\section{Schiff's screening theorem and field sharing in HfF$^+$}

\subsection{Model and statement}

Consider $N$ nonrelativistic point particles with masses $m_k$, nonzero charges $q_k$, positions $\mathbf r_k$ and momenta $\mathbf p_k$ in a static uniform electric field $\mathbf E_0$. We use SI units and write $M=\sum_k m_k$ and $Q=\sum_k q_k$. The particles are bound electrostatically:
\begin{equation}
H_0=\sum_k\frac{\mathbf p_k^2}{2m_k}+U_C-\mathbf E_0\cdot\sum_k q_k\mathbf r_k ,\qquad
U_C=\sum_{k<l}\frac{q_kq_l}{4\pi\varepsilon_0|\mathbf r_k-\mathbf r_l|}.
\label{eq:H0}
\end{equation}
The field at particle $k$ is the applied field plus that of the other charges,
\begin{equation}
\mathbf E_k=\mathbf E_0+\frac{\mathbf F_k}{q_k},\qquad \mathbf F_k=-\nabla_kU_C .
\label{eq:field}
\end{equation}
Because $U_C$ depends on coordinate differences, $\sum_k\mathbf F_k=0$.

Let each particle carry a permanent electric dipole moment $\mathbf d_k$. This is an operator on the particle's spin, of the same form for identical particles. It commutes with all positions and momenta, and hence with $H_0$. To first order in the dipoles the Hamiltonian gains the term
\begin{equation}
V=-\sum_k\mathbf d_k\cdot\mathbf E_k .
\label{eq:V}
\end{equation}

An ion accelerates in the field, so its energy levels must be defined after the centre of mass has been separated. Put $\mathbf R=\sum_km_k\mathbf r_k/M$ and $\mathbf P=\sum_k\mathbf p_k$, and introduce the internal variables
\begin{equation}
\mathbf s_k=\mathbf r_k-\mathbf R,\qquad
\boldsymbol\pi_k=\mathbf p_k-\frac{m_k}{M}\mathbf P .
\end{equation}
They commute with $\mathbf R$ and $\mathbf P$, obey $\sum_km_k\mathbf s_k=0$ and $\sum_k\boldsymbol\pi_k=0$, and have the commutators
\begin{equation}
[s_{k\mu},\pi_{l\nu}]=i\hbar\,\delta_{\mu\nu}\left(\delta_{kl}-\frac{m_l}{M}\right),
\label{eq:ccr}
\end{equation}
where $\mu$ and $\nu$ label Cartesian components. Substitution in Eq.~\eqref{eq:H0} gives $H_0=H_{\rm cm}+h$, with
\begin{equation}
H_{\rm cm}=\frac{\mathbf P^2}{2M}-Q\,\mathbf E_0\cdot\mathbf R,\qquad h=h_0+W,
\label{eq:split}
\end{equation}
\begin{equation}
h_0=\sum_k\frac{\boldsymbol\pi_k^2}{2m_k}+U_C,\qquad
W=-\mathbf E_0\cdot\sum_kq_k\mathbf s_k .
\label{eq:internal}
\end{equation}
The operator $V$ contains coordinate differences and spins, so it acts on the internal state. We start from an isolated bound level of $h_0$ and treat $W$ as a perturbation. An eigenstate of $h$ then means a perturbation series in $E_0$ with normalisable terms, and equations between such states hold order by order.

The theorem states that, for any states $|a\rangle$ and $|b\rangle$ of one level of $h$,
\begin{equation}
\langle a|V|b\rangle=-\sum_kf_k\,\langle a|\mathbf d_k|b\rangle\cdot\mathbf E_0,
\qquad f_k=\frac{m_k}{M}\,\frac{Q}{q_k}.
\label{eq:theorem}
\end{equation}
By degenerate perturbation theory, the eigenvalues of this matrix are the energy shifts linear in the dipoles. In a neutral system every $f_k$ is zero, and these shifts vanish. In an ion each dipole couples to the applied field multiplied by its factor $f_k$.

\subsection{First derivation: the displacement generator}

To first order, a charge $q_k$ with a dipole $\mathbf d_k$ has the electrostatic energy of a bare charge displaced by $\mathbf d_k/q_k$. The generator of these displacements is
\begin{equation}
G=\sum_k\frac{\mathbf d_k\cdot\mathbf p_k}{q_k}.
\end{equation}
It commutes with the kinetic energy. Let $U$ be the whole potential energy in Eq.~\eqref{eq:H0}. Then $[\mathbf p_k,U]=-i\hbar\nabla_kU$, and Eq.~\eqref{eq:field} gives $\nabla_kU=-q_k\mathbf E_k$. Since the dipoles commute with $H_0$,
\begin{equation}
\frac{i}{\hbar}[G,H_0]=\sum_k\frac{\mathbf d_k\cdot\nabla_kU}{q_k}
=-\sum_k\mathbf d_k\cdot\mathbf E_k=V .
\label{eq:comm}
\end{equation}
The whole dipole interaction is therefore a commutator with $H_0$.

The displacements move the centre of mass as well as the internal coordinates. Inserting $\mathbf p_k=\boldsymbol\pi_k+(m_k/M)\mathbf P$ separates the two parts, $G=G_{\rm int}+G_{\rm cm}$:
\begin{equation}
G_{\rm int}=\sum_k\frac{\mathbf d_k\cdot\boldsymbol\pi_k}{q_k},\qquad
G_{\rm cm}=\sum_k\frac{m_k}{Mq_k}\,\mathbf d_k\cdot\mathbf P .
\end{equation}
Here $G_{\rm int}$ commutes with $H_{\rm cm}$, and $G_{\rm cm}$ commutes with $h$. From Eq.~\eqref{eq:split}, $(i/\hbar)[\mathbf P,H_{\rm cm}]=-Q\mathbf E_0$. Equation~\eqref{eq:comm} thus becomes the operator identity
\begin{equation}
V=\frac{i}{\hbar}[G_{\rm int},h]-\sum_kf_k\,\mathbf d_k\cdot\mathbf E_0 .
\label{eq:identity}
\end{equation}
Between eigenstates of $h$ with energies $\epsilon_a$ and $\epsilon_b$,
\begin{equation}
\langle a|[G_{\rm int},h]|b\rangle=(\epsilon_b-\epsilon_a)\,\langle a|G_{\rm int}|b\rangle ,
\end{equation}
which is zero within one level. The last term of Eq.~\eqref{eq:identity} remains, and this proves Eq.~\eqref{eq:theorem}.

\subsection{Second derivation: induced polarisation and a sum rule}

We now calculate how the applied field polarises the system, and what field the polarised charges produce at each dipole. Split the interaction into a direct part and a Coulomb part:
\begin{equation}
V=V_0+V_C,\qquad V_0=-\sum_k\mathbf d_k\cdot\mathbf E_0,\qquad
V_C=-\sum_k\frac{\mathbf d_k\cdot\mathbf F_k}{q_k}.
\end{equation}
Let $|\alpha\rangle$ and $|\beta\rangle$ be the zero-field limits of $|a\rangle$ and $|b\rangle$. They belong to one level of $h_0$. Let $|n\rangle$ denote the eigenstates of $h_0$ outside this level, with energies $\Delta_n$ measured from it. Sums over $n$ include the integral over the continuum. To first order in $E_0$,
\begin{equation}
|b\rangle=|\beta\rangle-\sum_n|n\rangle\frac{W_{n\beta}}{\Delta_n}+|\beta'\rangle ,
\label{eq:state}
\end{equation}
where $|\beta'\rangle$ is a first-order admixture from within the level. The state $|a\rangle$ has the same form.

The matrix elements of the Coulomb forces follow from the motion at zero field. The Heisenberg equations under $h_0$ are $\dot{\mathbf s}_k=\boldsymbol\pi_k/m_k$ and $\dot{\boldsymbol\pi}_k=\mathbf F_k$, where $\sum_l\boldsymbol\pi_l=0$ and $\sum_l\mathbf F_l=0$ have been used. Hence $m_k\ddot{\mathbf s}_k=\mathbf F_k$. The dipoles are constant in time, so the operator
\begin{equation}
X=\sum_k\frac{m_k}{q_k}\,\mathbf d_k\cdot\mathbf s_k
\end{equation}
obeys $\ddot X=-V_C$. A matrix element between $|\alpha\rangle$ and $|n\rangle$ oscillates at the angular frequency $\Delta_n/\hbar$, and one within the level is constant. Therefore
\begin{equation}
(V_C)_{\alpha n}=\frac{\Delta_n^2}{\hbar^2}X_{\alpha n},\qquad (V_C)_{\alpha\beta}=0 .
\label{eq:accel}
\end{equation}
The second relation shows that there is no linear shift at zero field. It also shows that the admixture $|\beta'\rangle$ contributes nothing at first order in $E_0$. Equations~\eqref{eq:state} and \eqref{eq:accel} then give
\begin{equation}
\begin{aligned}
\langle a|V|b\rangle&=(V_0)_{\alpha\beta}
-\sum_n\frac{(V_C)_{\alpha n}W_{n\beta}+W_{\alpha n}(V_C)_{n\beta}}{\Delta_n}\\
&=(V_0)_{\alpha\beta}-\frac{1}{\hbar^2}\sum_n\Delta_n\left(X_{\alpha n}W_{n\beta}+W_{\alpha n}X_{n\beta}\right).
\end{aligned}
\label{eq:response}
\end{equation}

The last sum is an energy-weighted sum of the Thomas--Reiche--Kuhn type. The states of the level itself may be added to it, since their weight is zero. Completeness then gives
\begin{equation}
\sum_n\Delta_n\left(X_{\alpha n}W_{n\beta}+W_{\alpha n}X_{n\beta}\right)
=\langle\alpha|\,[X,[h_0,W]]\,|\beta\rangle .
\end{equation}
From $[h_0,\mathbf s_l]=-i\hbar\boldsymbol\pi_l/m_l$ we have $[h_0,W]=i\hbar\sum_l(q_l/m_l)\,\mathbf E_0\cdot\boldsymbol\pi_l$. With Eq.~\eqref{eq:ccr},
\begin{equation}
\begin{aligned}
{}[X,[h_0,W]]&=-\hbar^2\sum_k\frac{m_k}{q_k}\,\mathbf d_k\cdot\mathbf E_0
\sum_l\frac{q_l}{m_l}\left(\delta_{kl}-\frac{m_l}{M}\right)\\
&=-\hbar^2\sum_k(1-f_k)\,\mathbf d_k\cdot\mathbf E_0 .
\end{aligned}
\label{eq:sumrule}
\end{equation}
All excitation energies and wave functions have dropped out of the sum. Equation~\eqref{eq:response} becomes
\begin{equation}
\langle a|V|b\rangle=-\sum_k(\mathbf d_k)_{\alpha\beta}\cdot\mathbf E_0
+\sum_k(1-f_k)\,(\mathbf d_k)_{\alpha\beta}\cdot\mathbf E_0 ,
\end{equation}
which is Eq.~\eqref{eq:theorem} to first order in $E_0$. The second term shows that the polarised charges produce the field $-(1-f_k)\mathbf E_0$ at particle $k$. For $Q=0$ this induced field cancels the applied one.

\subsection{What each route assumes}

Both routes are of first order in the dipoles and rest on four common premises.
\begin{enumerate}
\item Each dipole sits at the same point as a nonzero charge, and the forces are electrostatic. The field acting on the dipole is then the force on the particle divided by $q_k$, as in Eq.~\eqref{eq:field}.
\item The kinetic energy is $\sum_k\mathbf p_k^2/2m_k$, and $U_C$ depends on coordinate differences. These properties give the separation in Eq.~\eqref{eq:split} and the weights $m_k/M$. Neither route uses the inverse-distance form of $U_C$.
\item The Hamiltonian $H_0$ contains no spin operators, so it commutes with the dipoles.
\item The applied field is static and uniform, and it acts on an isolated bound level.
\end{enumerate}

The first route needs eigenstates of $h$ in the presence of the field, with finite matrix elements of $G_{\rm int}$. It uses no state outside the level, and it holds at every order in $E_0$. It also gives the effect of adding an internal term $h'$ to $h$ while $V$ is kept. Writing $h=(h+h')-h'$ in Eq.~\eqref{eq:identity} shows that, within a level of $h+h'$, the right side of Eq.~\eqref{eq:theorem} gains the term $-(i/\hbar)\langle a|[G_{\rm int},h']|b\rangle$. The theorem therefore survives any such addition that commutes with $G_{\rm int}$.

The second route works with the eigenstates at zero field. It needs their completeness, continuum included, and the convergence of the sums in Eq.~\eqref{eq:response}. It establishes the theorem to first order in $E_0$. In return it separates the direct field from the induced field, and Eq.~\eqref{eq:response} resolves the screening into contributions from individual states.

\subsection{Mean fields in atomic ions and in HfF$^+$}

Both derivations remain valid if $\mathbf d_k$ is replaced by one arbitrary constant vector for all particles of one species and by zero for the rest. Identical particles have equal mean fields, so Eq.~\eqref{eq:theorem} with $a=b$ yields
\begin{equation}
\langle\mathbf E_k\rangle=f_k\mathbf E_0,\qquad
q_k\langle\mathbf E_k\rangle=\frac{m_k}{M}\,Q\mathbf E_0 .
\label{eq:sharing}
\end{equation}
The total force $Q\mathbf E_0$ is shared in proportion to mass, and every particle has the same mean acceleration $Q\mathbf E_0/M$.

Let $e$ be the elementary charge. For a nucleus $A$ of charge $Z_Ae$ in an ion of charge $Z_ie$,
\begin{equation}
\langle\mathbf E_A\rangle=\frac{m_A}{M}\,\frac{Z_i}{Z_A}\,\mathbf E_0 .
\label{eq:nucleus}
\end{equation}
An atomic ion with nuclear charge number $Z$ has $M=m_A+(Z-Z_i)m_e$, where $m_e$ is the electron mass. In the limit $m_e/m_A\to0$ the mean field at its nucleus is therefore $(Z_i/Z)\mathbf E_0$. In a molecular ion the other nuclei contribute to $M$, and the mass factor remains in that limit.

Apply the model of Eq.~\eqref{eq:H0} to $^{177}$Hf$^{19}$F$^+$, with $Z_i=1$, nuclear charge numbers 72 and 9, and 80 electrons. Take atomic masses of 176.943 amu and 18.998 amu and an applied field of 100 V/cm. Masses are additive in this model, so each nuclear mass is the atomic mass less $Z_Am_e$, and the ion has a mass of 195.94 amu. Equation~\eqref{eq:nucleus} gives the following values.

\begin{center}
\begin{tabular}{lcccc}
\hline
Nucleus & $m_A/M$ & $Z_i/Z_A$ & $f_A$ & Mean field (V/cm)\\
\hline
Hf & 0.903 & 0.0139 & 0.0125 & 1.25\\
F & 0.0969 & 0.111 & 0.0108 & 1.08\\
\hline
\end{tabular}
\end{center}

The electrons carry the remaining 0.0224 percent of the mass and of the force. Each has $f_e=-m_e/M$ and experiences a mean field of 0.280 mV/cm, directed against $\mathbf E_0$.

Omitting the mass factor would overestimate the mean field by a factor of 1.11 at hafnium and of 10.3 at fluorine. By Eq.~\eqref{eq:sharing}, the ratio of the two nuclear fields is the ratio of the mass-to-charge ratios,
\begin{equation}
\frac{f_{\rm Hf}}{f_{\rm F}}=\frac{m_{\rm Hf}/Z_{\rm Hf}}{m_{\rm F}/Z_{\rm F}},
\end{equation}
which equals 1.16. The hafnium nucleus thus experiences the larger mean field, although it has the larger charge. A dipole on nucleus $A$ with projection $d_A$ along the applied field shifts the level by $-f_Ad_AE_0$.

The mean field at each nucleus is plotted against the atomic mass of hafnium, treated as a free parameter, with the charges, the fluorine mass and $E_0$ = 100 V/cm held fixed. As this mass grows, the field at hafnium rises towards the atomic-ion value $(Z_i/Z_{\rm Hf})E_0$ = 1.39 V/cm, while the field at fluorine falls ever further below its own atomic-ion value of 11.1 V/cm. The curves cross at 152 amu, where the two mass-to-charge ratios are equal, and $^{177}$Hf lies just above this mass.

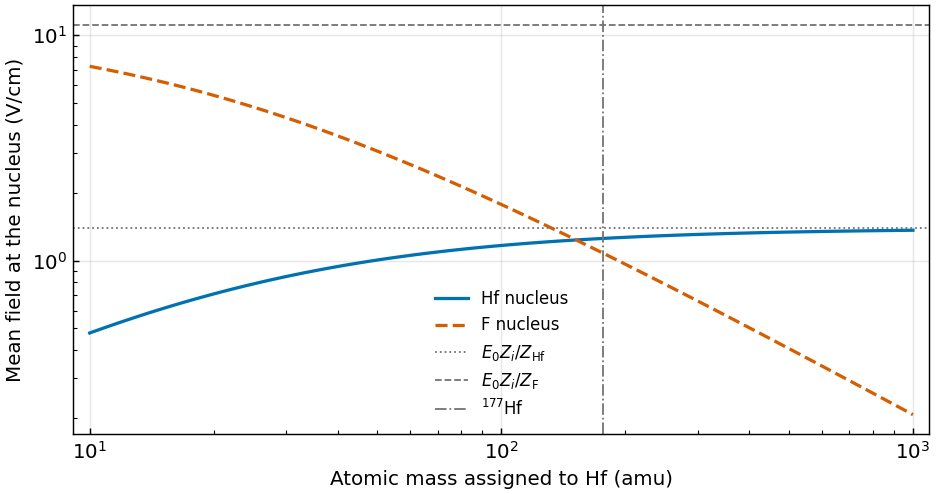

